When flattening a bowed wafer becomes a stretching problem

A shallow dome can be pressed flat when both its curvature and its in-plane lengths change. The curvature change costs bending energy and the length change costs stretching energy. This tutorial derives both costs for a circular wafer on a rigid, frictionless flat. For an isotropic wafer with bow d, thickness h and Poisson ratio ν, the ratio of stretching to bending energy is

U_s/U_b = (1 − ν)d²/(8h²).

1. Premises and conventions

The wafer is a uniform circular plate of radius R and thickness h, with h much smaller than R. R is the radius of the wafer's outline, not its radius of curvature. Before flattening, the wafer is free of stress and its mid-surface is a shallow spherical cap. The bow d is the height of the centre of the mid-surface above the plane through its edge.

To leading order in d/R the cap has the height

w(r) = d(1 − r²/R²),

where r is the distance from the axis. Its slope is w′ = −κr, with

κ = 2d/R².

The curvature has magnitude κ in every direction, and the product of the two principal curvatures, the Gaussian curvature, is κ².

The flat holds the whole mid-surface in a plane. This normal constraint acts in both directions, so no part of the wafer can lift off. The contact transmits no in-plane force, and the rim is free to move in the plane. Gravity and surface films are left out.

The material is linearly elastic. Lines normal to the mid-surface stay straight and normal to it, and the stress normal to the wafer is zero (plane stress). Sections 2 to 5 take an isotropic material with Young's modulus E. Section 6 treats a (001) silicon wafer with cubic elasticity.

Energies are per unit area of wafer, averaged over the disc. The stress-free dome has zero energy. Tensile stress and strain are positive.

2. Separating bending from stretching

Let z be the distance above the mid-surface, running from −h/2 to h/2. In the dome, a fibre at height z is longer than the mid-surface fibre below it by the factor 1 + κz. In the flat state the two lengths differ by no such factor. Flattening therefore adds a strain −κz, equal in all in-plane directions, to the strain ε of the mid-surface:

strain at height z = ε − κz.

The elastic energy is quadratic in strain. Integrated through the thickness, it has three parts: one quadratic in ε, one quadratic in κz, and a cross term proportional to z. The cross term integrates to zero because the thickness range is symmetric about z = 0. The energy is thus the sum of a stretching part and a bending part.

3. The bending energy

For plane stress, the energy per unit volume at principal strains ε₁ and ε₂ is

E(ε₁² + ε₂² + 2νε₁ε₂)/[2(1 − ν²)].

With ε₁ = ε₂ = −κz the bracket becomes 2(1 + ν)κ²z². Since 1 − ν² = (1 − ν)(1 + ν), the energy per unit volume is Eκ²z²/(1 − ν).

The integral of z² from −h/2 to h/2 is h³/12. Hence

U_b = Eh³κ²/[12(1 − ν)].

Inserting κ = 2d/R² gives

U_b = Eh³d²/[3(1 − ν)R⁴].

This density is the same at every point of the wafer, so it equals its mean.

4. The stretching energy

Strains of the mid-surface

Let a point at distance r from the axis of the dome move to distance r + u(r) in the flat state. A short radial element of the dome has length √(1 + w′²) dr. In the flat state its length is (1 + u′) dr. To leading order the radial strain is

ε_r = u′ − w′²/2 = u′ − κ²r²/2.

A circle of circumference 2πr becomes one of circumference 2π(r + u), so the hoop strain is

ε_θ = u/r.

Because u = rε_θ, the displacement can be eliminated:

(rε_θ)′ = ε_r + κ²r²/2.   (compatibility)

If both strains were zero, this equation would require κ = 0. A dome therefore cannot be flattened without stretching.

Equilibrium

The wafer slides on the flat until its stretching energy is least. A small change δu changes the energy by an amount proportional to the integral of

(σ_r δu′ + σ_θ δu/r) r

from r = 0 to R. Integrating the first term by parts gives an edge term Rσ_r(R)δu(R) and an interior term [σ_θ − (rσ_r)′]δu. Both must vanish for arbitrary δu, so

(rσ_r)′ = σ_θ and σ_r(R) = 0.

This solution is also a minimum against displacements without circular symmetry. For any added in-plane displacement, the linear change in energy vanishes, because the stress is in equilibrium and the rim carries no traction. What remains is the elastic energy of the added strain, which is not negative.

Solving for the stress

Hooke's law in plane stress reads

Eε_r = σ_r − νσ_θ,
Eε_θ = σ_θ − νσ_r.

Substituting these into the compatibility equation gives

(rσ_θ)′ − σ_r − ν[(rσ_r)′ − σ_θ] = Eκ²r²/2.

The square bracket vanishes by equilibrium. Replacing σ_θ by (rσ_r)′ in the first term and expanding the derivatives leaves

r²σ_r″ + 3rσ_r′ = Eκ²r²/2.

Multiplication by r turns the left side into a single derivative:

(r³σ_r′)′ = Eκ²r³/2.

One integration gives r³σ_r′ = Eκ²r⁴/8 + C. The stress must be finite at the centre, so C = 0 and σ_r′ = Eκ²r/8. A second integration, with σ_r(R) = 0, gives

σ_r = −Σ(1 − r²/R²),

where

Σ = Eκ²R²/16 = Ed²/(4R²).

Equilibrium then supplies the hoop stress:

σ_θ = Σ(3r²/R² − 1).

The centre is under equal compression Σ in all in-plane directions. The hoop stress changes sign at r = R/√3 and reaches a tension of 2Σ at the rim. The geometry explains these signs: the rim of the dome is too short for a flat disc with the same distance from centre to edge measured along the surface. Flattening stretches the rim, and the rim in turn compresses the centre.

The hoop strain at the rim is 2Σ/E, so the rim slides outward by

u(R) = d²/(2R).

The frictionless premise permits this motion.

Averaging the energy

In terms of stress, the stretching energy per unit area at a point is

h(σ_r² + σ_θ² − 2νσ_rσ_θ)/(2E).

Let s = r²/R². The fraction of the disc's area between s and s + ds is ds, so an area mean is an integral over s from 0 to 1. The three means are

mean of σ_r² = Σ² ∫(1 − s)² ds = Σ²/3,

mean of σ_θ² = Σ² ∫(3s − 1)² ds = Σ²,

mean of σ_rσ_θ = −Σ² ∫(1 − s)(3s − 1) ds = 0.

The Poisson term thus drops out of the mean, and

U_s = (h/2E)(4Σ²/3) = 2hΣ²/(3E).

With Σ = Ed²/(4R²) this becomes

U_s = Ehd⁴/(24R⁴).

5. The ratio and its consequences

Dividing the two energies gives

U_s/U_b = [Ehd⁴/(24R⁴)] · [3(1 − ν)R⁴/(Eh³d²)] = (1 − ν)d²/(8h²).

Young's modulus and the wafer radius cancel. The two energies are equal at the crossover bow

d* = h√[8/(1 − ν)].

For ν between 0 and 1/2, d* lies between √8 and 4 thicknesses. Below d* bending costs more; above it stretching costs more.

Three scaling rules follow.

• Thinning at fixed bow. Halving h divides the bending energy by 8 but the stretching energy by 2. The ratio rises by a factor of 4.

• Larger bow at fixed thickness. Doubling d multiplies the bending energy by 4 and the stretching energy by 16.

• Larger wafer at fixed curvature. Here d = κR²/2 grows with the radius, and the ratio becomes (1 − ν)κ²R⁴/(32h²). Doubling R then multiplies the ratio by 16. The independence from R holds when wafers are compared at the same bow d.

For direct bonding, suppose that contact with the flat releases a work of adhesion W per unit area. The fully closed state has a lower energy than the separated, stress-free state if

W > U_b + U_s.

This condition compares the two end states. Above d*, an estimate of the required W from bending alone misses more than half of the elastic cost.

6. A (001) silicon wafer

Silicon is cubic, so one pair E and ν does not describe all directions in a (001) wafer. The same derivation carries over with two effective moduli. Let x and y lie along the cubic axes in the wafer plane, and let C₁₁, C₁₂ and C₄₄ be the elastic constants.

Bending

Flattening imposes equal strains −κz along x and y, with no shear. Let ε now denote this equal strain. Zero normal stress requires a normal strain of −2(C₁₂/C₁₁)ε. The in-plane stress is then Bε in both directions, with the biaxial modulus

B = C₁₁ + C₁₂ − 2C₁₂²/C₁₁.

The energy per unit volume is Bκ²z². Integration through the thickness gives

U_b = Bh³κ²/12 = Bh³d²/(3R⁴).

For an isotropic material B = E/(1 − ν), which recovers the result of section 3.

Stretching

Plane-stress elasticity uses the compliances s₁₁, s₁₂ and s₄₄:

ε_xx = s₁₁σ_xx + s₁₂σ_yy,
ε_yy = s₁₂σ_xx + s₁₁σ_yy,
γ_xy = s₄₄σ_xy,

where γ_xy is the engineering shear strain, twice the tensor component. With Q₁₁ = C₁₁ − C₁₂²/C₁₁ and Q₁₂ = C₁₂ − C₁₂²/C₁₁, inversion of the plane-stress stiffness gives

s₁₁ = Q₁₁/(Q₁₁² − Q₁₂²),
s₁₂ = −Q₁₂/(Q₁₁² − Q₁₂²),
s₄₄ = 1/C₄₄.

The dome's slopes along x and y are −κx and −κy. If the in-plane displacements are u_x and u_y, the mid-surface strains are

ε_xx = ∂u_x/∂x − κ²x²/2,
ε_yy = ∂u_y/∂y − κ²y²/2,
γ_xy = ∂u_x/∂y + ∂u_y/∂x − κ²xy.

The displacements cancel in the combination

∂²ε_xx/∂y² + ∂²ε_yy/∂x² − ∂²γ_xy/∂x∂y = κ².

On a disc, which has no holes, this condition is also sufficient for the displacements to exist.

Equilibrium is satisfied by deriving the stresses from a function φ:

σ_xx = ∂²φ/∂y²,
σ_yy = ∂²φ/∂x²,
σ_xy = −∂²φ/∂x∂y.

Take φ = c(R² − x² − y²)². Both φ and its radial derivative vanish at the rim, so the rim is free of traction. The fourth derivatives of φ are constants: 24c for xxxx and for yyyy, and 8c for xxyy. The compatibility condition becomes

s₁₁(24c + 24c) + (2s₁₂ + s₄₄)(8c) = κ².

A single constant c therefore satisfies it everywhere. Define the effective modulus Ē by

1/Ē = (6s₁₁ + 2s₁₂ + s₄₄)/8.

Then c = Ēκ²/64. The stress field has the form found in section 4, with amplitude

Σ = 4cR² = Ēd²/(4R²).

For the energy, write p = (σ_r + σ_θ)/2 = Σ(2s − 1) and q = (σ_r − σ_θ)/2 = −Σs. At polar angle θ the Cartesian stresses are

σ_xx = p + q cos 2θ,
σ_yy = p − q cos 2θ,
σ_xy = q sin 2θ.

The means of p² and q² over the disc are both Σ²/3, and the angular means of cos² 2θ and sin² 2θ are 1/2. Hence

mean of σ_xx² + σ_yy² = Σ²,
mean of σ_xxσ_yy = Σ²/6,
mean of σ_xy² = Σ²/6.

The mean stretching energy is

U_s = (h/2)Σ²(s₁₁ + s₁₂/3 + s₄₄/6).

The last bracket equals 4/(3Ē), so

U_s = 2hΣ²/(3Ē) = Ēhd⁴/(24R⁴).

The ratio for the (001) wafer is therefore

U_s/U_b = Ēd²/(8Bh²),

and the crossover bow is d* = h√(8B/Ē). In the isotropic case s₁₁ = 1/E, s₁₂ = −ν/E and s₄₄ = 2(1 + ν)/E. These give Ē = E and return the ratio of section 5.

7. Numerical illustration

Take a (001) silicon wafer of thickness h = 50 μm, bow d = 500 μm and radius R = 150 mm. Its stress-free shape is the shallow cap of section 1. The compiled elastic constants (Oses 2018, temperature not stated) are C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa.

The squared slope at the rim, (2d/R)², is 4.4 × 10⁻⁵. This is the small quantity in which the strains were expanded.

The two moduli are

B = 180 GPa,
Ē = 147 GPa.

The mean energies are

U_b = 3.71 × 10⁻⁶ J/m²,
U_s = 3.78 × 10⁻⁵ J/m².

Their ratio is

U_s/U_b = Ēd²/(8Bh²) = 10.2.

Stretching thus accounts for 91.1 % of the elastic cost. The crossover bow of this wafer is d* = 157 μm, and the given bow lies above it. Full closure lowers the energy if the work of adhesion exceeds U_b + U_s = 4.15 × 10⁻⁵ J/m². An estimate from bending alone would put this threshold too low by a factor of 11.2. At this thickness and bow, flattening the wafer is mainly a stretching problem.

Bending and stretching energies of the (001) silicon wafer are compared as the bow d varies, with h = 50 μm and R = 150 mm held fixed. On logarithmic axes the stretching line is twice as steep as the bending line, and the two cross at d* = 157 μm. Bending costs more to the left of the crossing, stretching to the right.

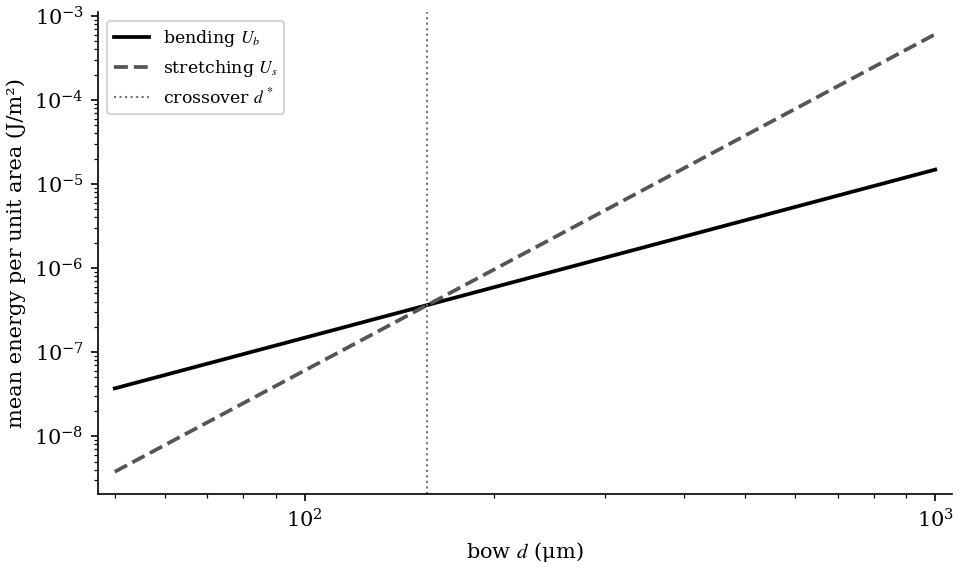

